# Appendix A. Lateral trap profile from charge pumping with a variable high level

## A.1 Conventions and premises

Consider an n-channel transistor of width $W$. The coordinate $x$ runs along the interface between semiconductor and gate dielectric, from the drain end of the pumped region at $x=0$ to its source end at $x=L$. Source, drain and substrate are held at zero potential. The gate is switched at frequency $f$ between a base level $V_b$, applied for a time $t_l$, and a high level $V_h$, applied for a time $t_h$. The high level is varied from one reading to the next, while $V_b$, $t_l$, $t_h$ and the temperature $T$ stay fixed.

The charge-pumping current is the magnitude of the time-averaged substrate current in the periodic steady state. It is written $I_0(V_h)$ for the fresh device and $I_1(V_h)$ for the stressed device. The elementary charge is $q>0$, and a prime on a function of position denotes $d/dx$. The derivation uses six premises.

- **P1, traps.** Each interface trap holds at most one electron and exchanges carriers independently of the others. The traps that pump lie in a fixed energy window, within which emission is omitted from the model; traps outside it carry no current. Their number per unit area is a continuous function of $x$ and is uniform across the width. Fresh and stress-generated traps have the same capture coefficients, $c_n$ for electrons and $c_p$ for holes.
- **P2, pulses.** The pulse edges are instantaneous. Traps capture electrons during the high phase and holes during the low phase, and the base level supplies enough holes to empty them everywhere. Carriers that are not captured return to the terminal they came from, and there is no leakage. The pulses change neither the trap density nor the charge stored in the gate stack.
- **P3, surface electrons.** During the high phase the surface electron density obeys the Boltzmann relation $n_s\propto\exp(q\psi_s/k_BT)$. The surface potential $\psi_s$ follows the gate voltage with a constant slope $1/m$, the same at every $x$, and does not respond to the filling of traps within a pulse.
- **P4, uniform fresh density.** The fresh trap density is a constant $N_0>0$. The density after stress, $N(x)$, includes the traps that were present at the start.
- **P5, unchanged thresholds.** The local threshold $V_t(x)$, defined in Section A.2, is the same before and after stress. This is a condition on the combined effect of all charges, in the new traps and in the dielectric.
- **P6, a single branch.** $V_t(x)$ is continuously differentiable, with $V_t'(x)>0$ throughout the pumped region.

Section A.5 replaces P6 by a threshold profile with two branches, and Section A.6 relaxes P5.

## A.2 From trap kinetics to the pumped current

Let $\phi$ be the probability that a trap at $x$ holds an electron, and let $p_s$ be the surface hole density in the low phase. An empty trap can capture an electron and a filled trap can capture a hole, so P1 and P2 give

$$
\frac{d\phi}{dt}=c_nn_s(1-\phi)\quad\text{(high phase)},\qquad
\frac{d\phi}{dt}=-c_pp_s\,\phi\quad\text{(low phase)}. \tag{1}
$$

Take both carrier densities as constant within their phases, and define $a=c_nn_st_h$ and $b=c_pp_st_l$. The high phase multiplies $1-\phi$ by $e^{-a}$, and the low phase multiplies $\phi$ by $e^{-b}$. In the periodic state the occupations $\phi_h$ and $\phi_l$ at the ends of the two phases therefore satisfy

$$
1-\phi_h=(1-\phi_l)\,e^{-a},\qquad \phi_l=\phi_h\,e^{-b}. \tag{2}
$$

Eliminating $\phi_l$ gives $\phi_h=(1-e^{-a})/(1-e^{-a-b})$. The mean number of electrons that the trap takes from a junction and recombines with substrate holes in one cycle is

$$
\phi_h-\phi_l=\frac{(1-e^{-a})(1-e^{-b})}{1-e^{-a-b}}. \tag{3}
$$

The factor $(1-e^{-b})/(1-e^{-a-b})$ lies between $1-e^{-b}$ and 1. The complete emptying required by P2 is the limit $b\to\infty$, in which the trap pumps $1-e^{-a}$ electrons per cycle.

By P3, $a$ is proportional to $\exp(V_h/w)$, with the voltage scale $w=mk_BT/q$. Define the local threshold $V_t(x)$ as the high level at which $a=e^{-\gamma}$ at the position $x$, where $\gamma$ is Euler's constant. Because $t_h$ is fixed, this definition does not change during the sweep, and

$$
a=e^{z-\gamma},\qquad z=\frac{V_h-V_t(x)}{w}. \tag{4}
$$

The number of electrons pumped per trap and cycle, $G$, and its derivative $K$ are then

$$
G(z)=1-\exp\!\left(-e^{z-\gamma}\right),\qquad
K(z)=\frac{dG}{dz}=e^{z-\gamma}\exp\!\left(-e^{z-\gamma}\right). \tag{5}
$$

The function $G$ rises from 0 to 1. Its derivative is positive and falls at least exponentially as $z\to\pm\infty$. With $a$ as the integration variable, $K\,dz=e^{-a}da$ and $z=\gamma+\ln a$. The integrals of $e^{-a}\ln a$ and $e^{-a}\ln^2a$ over $a>0$ are the first two derivatives of the gamma function at 1, namely $-\gamma$ and $\gamma^2+\pi^2/6$. Hence

$$
\int_{-\infty}^{\infty}K\,dz=1,\qquad
\int_{-\infty}^{\infty}zK\,dz=0,\qquad
\int_{-\infty}^{\infty}z^2K\,dz=\frac{\pi^2}{6}. \tag{6}
$$

Thus the onset of pumping at $x$ is centred on $V_h=V_t(x)$ and has a standard deviation $\pi w/\sqrt6$ in voltage.

A strip of length $dx$ contains $WN(x)\,dx$ traps, each of which transfers the mean charge $qG$ in each of $f$ cycles per unit time. Adding the strips gives

$$
I_1(V_h)=qfW\int_0^L N(x)\,G\!\left(\frac{V_h-V_t(x)}{w}\right)dx. \tag{7}
$$

By P4 and P5, $I_0$ is the same integral with $N_0$ in place of $N(x)$. When $V_h$ is raised far above every local threshold, $G\to1$ and the currents saturate at

$$
I_0^{\rm sat}=qfWN_0L,\qquad
I_1^{\rm sat}=I_0^{\rm sat}+qfW\int_0^L\left[N(x)-N_0\right]dx. \tag{8}
$$

The first relation fixes $N_0$ from the fresh curve and the known $W$ and $L$. The second shows that $(I_1^{\rm sat}-I_0^{\rm sat})/qf$ is the number of traps added by the stress. Neither relation contains $V_t$, so both hold without P5 and P6.

## A.3 The profile in the sharp-threshold limit

Let $w\to0$ at fixed $V_t(x)$. Then $G$ tends to 1 where $V_t(x)<V_h$ and to 0 where $V_t(x)>V_h$. Since $0\le G\le1$ and $N$ is bounded, the dominated convergence theorem allows this limit to be taken inside Eq. (7).

By P6, each high level in the range $V_t(0)<V_h<V_t(L)$ defines one position $x_h$ through $V_t(x_h)=V_h$. The part of the interface that pumps is $0<x<x_h$, and the currents become

$$
I_0=qfWN_0\,x_h,\qquad I_1=qfW\int_0^{x_h}N(x)\,dx. \tag{9}
$$

The upper limit is the same in both expressions because of P5. Differentiating $V_t(x_h)=V_h$ gives the rate at which this limit moves, $dx_h/dV_h=1/V_t'(x_h)$. The chain rule and the fundamental theorem of calculus then give

$$
\frac{dI_0}{dV_h}=\frac{qfWN_0}{V_t'(x_h)},\qquad
\frac{dI_1}{dV_h}=\frac{qfW\,N(x_h)}{V_t'(x_h)}. \tag{10}
$$

An increment of the high level adds the same strip of interface to the fresh and to the stressed device. The length of that strip, which contains the unknown threshold slope, cancels when the two derivatives are divided. Denoting their ratio by $R$, we obtain

$$
\boxed{\;N(x_h)=N_0R(V_h),\qquad R=\frac{dI_1/dV_h}{dI_0/dV_h},\qquad V_t(x_h)=V_h.\;} \tag{11}
$$

The position follows from the fresh curve. Dividing the first of Eqs. (9) by the first of Eqs. (8) gives

$$
x_h=\frac{I_0(V_h)}{qfWN_0}=L\,\frac{I_0(V_h)}{I_0^{\rm sat}}. \tag{12}
$$

Equations (11) and (12) give the profile in parametric form, with $V_h$ as the parameter, under P1–P6 and in the limit $w\to0$. The pairs $(x_h,V_h)$ also trace out $V_t(x)$, so the threshold profile need not be known beforehand.

Two consequences follow from the same steps. First, Eq. (9) shows that the ratio of the currents themselves, $I_1/I_0$, is the mean of $N/N_0$ over $0<x<x_h$; differentiation turns this mean into a local value. Second, if P4 is dropped and the fresh density is a function $N_0(x)$, Eq. (10) still gives $R=N(x_h)/N_0(x_h)$. The role of P4 is to supply the absolute density and the position scale.

## A.4 Lateral resolution at finite $w$

For $w>0$, differentiating Eq. (7) under the integral sign replaces $G$ by $K/w$. The ratio of the derivatives is then

$$
N_0R(V_h)=\frac{\int_0^L N(x)\,K(z)\,dx}{\int_0^L K(z)\,dx}, \tag{13}
$$

with $z$ given by Eq. (4). Because $K>0$, the extracted density is a weighted mean of $N$ and lies between its smallest and largest values.

To evaluate the mean, use $v=V_t(x)$ as the coordinate and write $\rho(v)=dx/dv=1/V_t'$. Assume that $N$ and $\rho$ have three continuous derivatives with respect to $v$ near $V_h$, and denote these derivatives by subscripts. The substitution $v=V_h-wz$ turns $dI_1/dV_h$ into $qfW$ times the integral of $N\rho\,K$ over $z$. For $V_h$ inside the threshold range, the limits of this integral recede to $\pm\infty$ as $w\to0$. Since $K$ decays at least exponentially, extending them to infinity makes a change that vanishes faster than any power of $w$.

Expand $N\rho$ about $V_h$ in powers of $wz$ and integrate term by term with Eq. (6). The linear term drops out, leaving

$$
\frac{dI_1}{dV_h}=qfW\left[N\rho+\frac{\pi^2w^2}{12}\,(N\rho)_{vv}\right]_{v=V_h}+O(w^3). \tag{14}
$$

The fresh derivative has the same form with $N=N_0$. Since $(N\rho)_{vv}=N_{vv}\rho+2N_v\rho_v+N\rho_{vv}$, the terms in $\rho_{vv}$ cancel in the ratio at this order:

$$
N_0R=N(x_h)+\frac{\pi^2w^2}{12}\left(N_{vv}+2N_v\frac{\rho_v}{\rho}\right)+O(w^3). \tag{15}
$$

This recovers Eq. (11) as $w\to0$ and gives its leading correction. At a maximum of the trap profile, $N_v=0$ and $N_{vv}=N''/V_t'^{\,2}$, so

$$
N_0R=N(x_h)+\frac{\ell^2}{2}N''(x_h)+O(w^3),\qquad
\ell=\frac{\pi w}{\sqrt6\,V_t'(x_h)}. \tag{16}
$$

The resolution length $\ell$ is the voltage spread of the onset divided by the threshold slope. A peak with $N''<0$ is lowered, and the lowering grows as the threshold profile becomes flatter.

## A.5 Pumping from both junctions

Replace P6 by the premise that $V_t$ rises, with nonzero slope, from each end of the channel to a single maximum. A high level above both end values and below the maximum then equals the local threshold at two places, $x_d$ on the drain side and $x_s$ on the source side. In the sharp-threshold limit,

$$
I_1=qfW\left[\int_0^{x_d}N\,dx+\int_{x_s}^{L}N\,dx\right]. \tag{17}
$$

As $V_h$ rises, $x_d$ increases and $x_s$ decreases. Since $x_s$ is a lower limit of integration, both ends contribute positively to the derivative. With $\rho_d=1/|V_t'(x_d)|$ and $\rho_s=1/|V_t'(x_s)|$, we have $dI_1/dV_h=qfW[\rho_dN(x_d)+\rho_sN(x_s)]$, and therefore

$$
N_0R=\frac{\rho_dN(x_d)+\rho_sN(x_s)}{\rho_d+\rho_s}. \tag{18}
$$

The ratio now measures a weighted mean over the two places. To separate them, assume a symmetric device, $V_t(L-x)=V_t(x)$, whose source half keeps the density $N_0$. Then $\rho_d=\rho_s$, $N(x_s)=N_0$ and $I_0=2qfWN_0x_d$. Solving for the drain-side density and position gives

$$
N(x_d)=N_0\,(2R-1),\qquad x_d=\frac{L}{2}\,\frac{I_0(V_h)}{I_0^{\rm sat}}. \tag{19}
$$

For such a device, $N_0R-N_0$ is half of the density added at $x_d$. At finite $w$, the two halves of the channel contribute equally to the denominator of Eq. (13). It follows that $N_0(2R-1)$ is the weighted mean of Eq. (13) taken over the drain half, so Eqs. (15) and (16) apply to it in place of $N_0R$.

## A.6 Effect of a threshold shift

Return to a single branch and the sharp-threshold limit, but let the stress change the threshold to $V_t(x)+\delta(x)$, with $V_t'+\delta'>0$. A positive $\delta$ corresponds to negative charge added to the gate stack. A high level within both threshold ranges now defines different edges in the two states: $V_t(x_0)=V_h$ in the fresh device and $V_t(x_1)+\delta(x_1)=V_h$ in the stressed device.

The steps that led to Eq. (10) give $dI_1/dV_h=qfWN(x_1)/[V_t'(x_1)+\delta'(x_1)]$, while the fresh derivative is evaluated at $x_0$. Equations (11) and (12) therefore assign to the position $x_0$ the apparent density

$$
N_{\rm app}(x_0)=N(x_1)\,\frac{V_t'(x_0)}{V_t'(x_1)+\delta'(x_1)}. \tag{20}
$$

For a constant fresh slope $s$, these relations reduce to $x_0=x_1+\delta/s$ and $N_{\rm app}=N/(1+\delta'/s)$, with $N$ and $\delta$ taken at $x_1$. The shift displaces the profile, and the gradient of the shift rescales it. In the symmetric device of Section A.5 with $\delta$ confined to the drain half, the source term is unchanged, and Eq. (20) gives the value of $N_0(2R-1)$.

Differentiating the two edge conditions gives $V_t'(x_0)\,dx_0=[V_t'(x_1)+\delta'(x_1)]\,dx_1$, so Eq. (20) is equivalent to $N_{\rm app}\,dx_0=N\,dx_1$. If $\delta$ vanishes at both ends of the branch, $x_0$ and $x_1$ cover the same interval. A device with density $N_{\rm app}$ and unshifted thresholds then produces the same curve $I_1(V_h)$ as the actual one. The two measured curves thus cannot establish P5, which has to be supplied as independent information.

## A.7 Illustration: a cycled charge-trapping memory cell

Take a model array of identical symmetric charge-trapping cells, measured in parallel with both junctions connected, at $T$ = 300 K and $f$ = 1 MHz. All device parameters below are assumed, and the results are those of the model. The pumped length is $L$ = 240 nm, the total width is $W$ = 200 µm, the fresh density is $N_0$ = 2 × 10¹⁰ cm$^{-2}$, and the slope factor is $m$ = 1.5, which gives $w$ = 38.8 mV. The assumed threshold profile is

$$
V_t(x)=V_e+\Delta V\sin\frac{\pi x}{L}, \tag{21}
$$

with $V_e$ = 1 V and $\Delta V$ = 2 V. Program–erase cycling is assumed to add interface traps near the drain according to

$$
N(x)=N_0+\Delta N\,B(x),\qquad
B(x)=\cos^2\frac{\pi(x-x_c)}{2\lambda}\quad\text{for }|x-x_c|<\lambda, \tag{22}
$$

with $B=0$ elsewhere. The assumed values are $\Delta N$ = 2 × 10¹¹ cm$^{-2}$, $x_c$ = 40 nm and $\lambda$ = 30 nm. The last erase is assumed to restore the fresh thresholds, so that P5 holds.

Since the integral of $B$ is $\lambda$, Eq. (8) gives $I_0^{\rm sat}$ = 1.54 nA and $I_1^{\rm sat}$ = 3.46 nA. The difference corresponds to $W\lambda\,\Delta N$ = 12000 added traps in the array.

In the table, the fresh current and the two derivatives are computed from Eq. (7) at finite $w$ and play the part of readings. The position $x_d$ and the extracted density follow from these readings through Eq. (19). The last column is the density of Eq. (22) at the extracted position.

| $V_h$ (V) | $I_0$ (nA) | $dI_0/dV_h$ (nA/V) | $dI_1/dV_h$ (nA/V) | $R$ | $x_d$ (nm) | extracted $N/N_0$ | model $N/N_0$ |
|---|---|---|---|---|---|---|---|
| 1.50 | 0.248 | 0.506 | 1.08 | 2.13 | 19.3 | 3.25 | 3.19 |
| 1.75 | 0.377 | 0.528 | 2.42 | 4.58 | 29.4 | 8.16 | 8.21 |
| 2 | 0.513 | 0.566 | 3.36 | 5.93 | 40.0 | 10.9 | 11.0 |
| 2.25 | 0.661 | 0.628 | 2.72 | 4.33 | 51.6 | 7.66 | 7.74 |
| 2.50 | 0.831 | 0.743 | 1.07 | 1.44 | 64.9 | 1.88 | 1.71 |

The largest difference between the last two columns is 1.5% of the peak density. The middle row probes the peak at $x_c$, where the threshold slope is 22.7 mV/nm and the resolution length is $\ell$ = 2.19 nm. With $N''(x_c)=-\pi^2\Delta N/2\lambda^2$, Eq. (16) predicts that the peak is lowered by $\pi^2\ell^2\Delta N/4\lambda^2$ = 0.13 $N_0$. The full integral gives a lowering of 0.13 $N_0$.

Now let the last erase leave a residual shift $\delta(x)=\delta_0B(x)$, with an assumed $\delta_0$ = 0.1 V. Its steepest gradient has the magnitude $\pi\delta_0/2\lambda$ = 5.24 mV/nm. This is less than the smallest fresh slope in the damaged zone, 15.9 mV/nm, so the drain branch remains monotonic and Eq. (20) applies. The traps at $x_1=x_c+\lambda/2$ = 55 nm are then assigned to $x_0$ = 57.6 nm, and in the sharp-threshold limit their density is overestimated by 32%. The number of added traps obtained from the saturated currents is unchanged, because Eq. (8) does not contain the thresholds.

Compared with the model profile of Eq. (22), the densities extracted at $w$ = 38.8 mV with unchanged thresholds (points in the figure) deviate only slightly, whereas the apparent profile for a residual shift of $\delta_0$ = 0.1 V, drawn in the sharp-threshold limit, is clearly distorted. The shift moves the peak from $x_c$ = 40 nm toward the middle of the channel, lowering the flank that faces the drain and raising the opposite one. The areas under the two curves are equal, since $N_{\rm app}\,dx_0=N\,dx_1$.

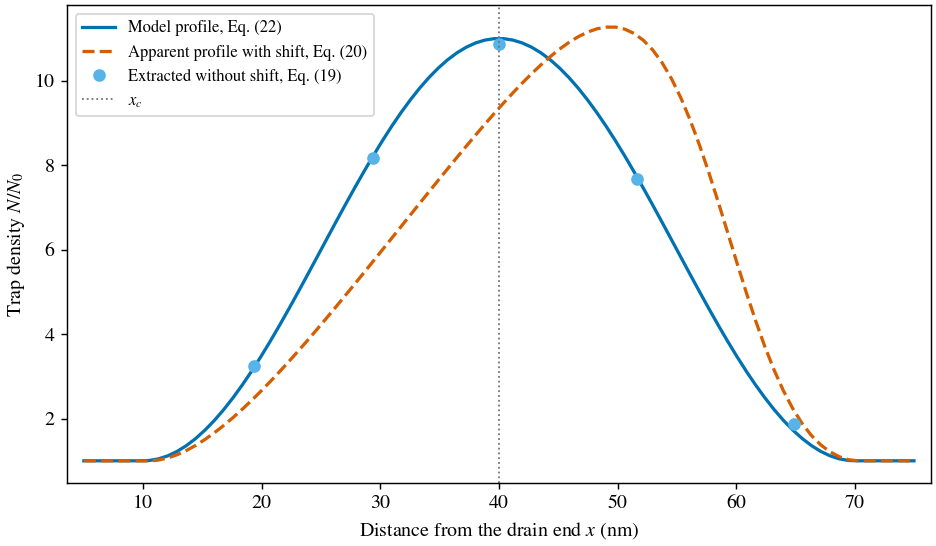

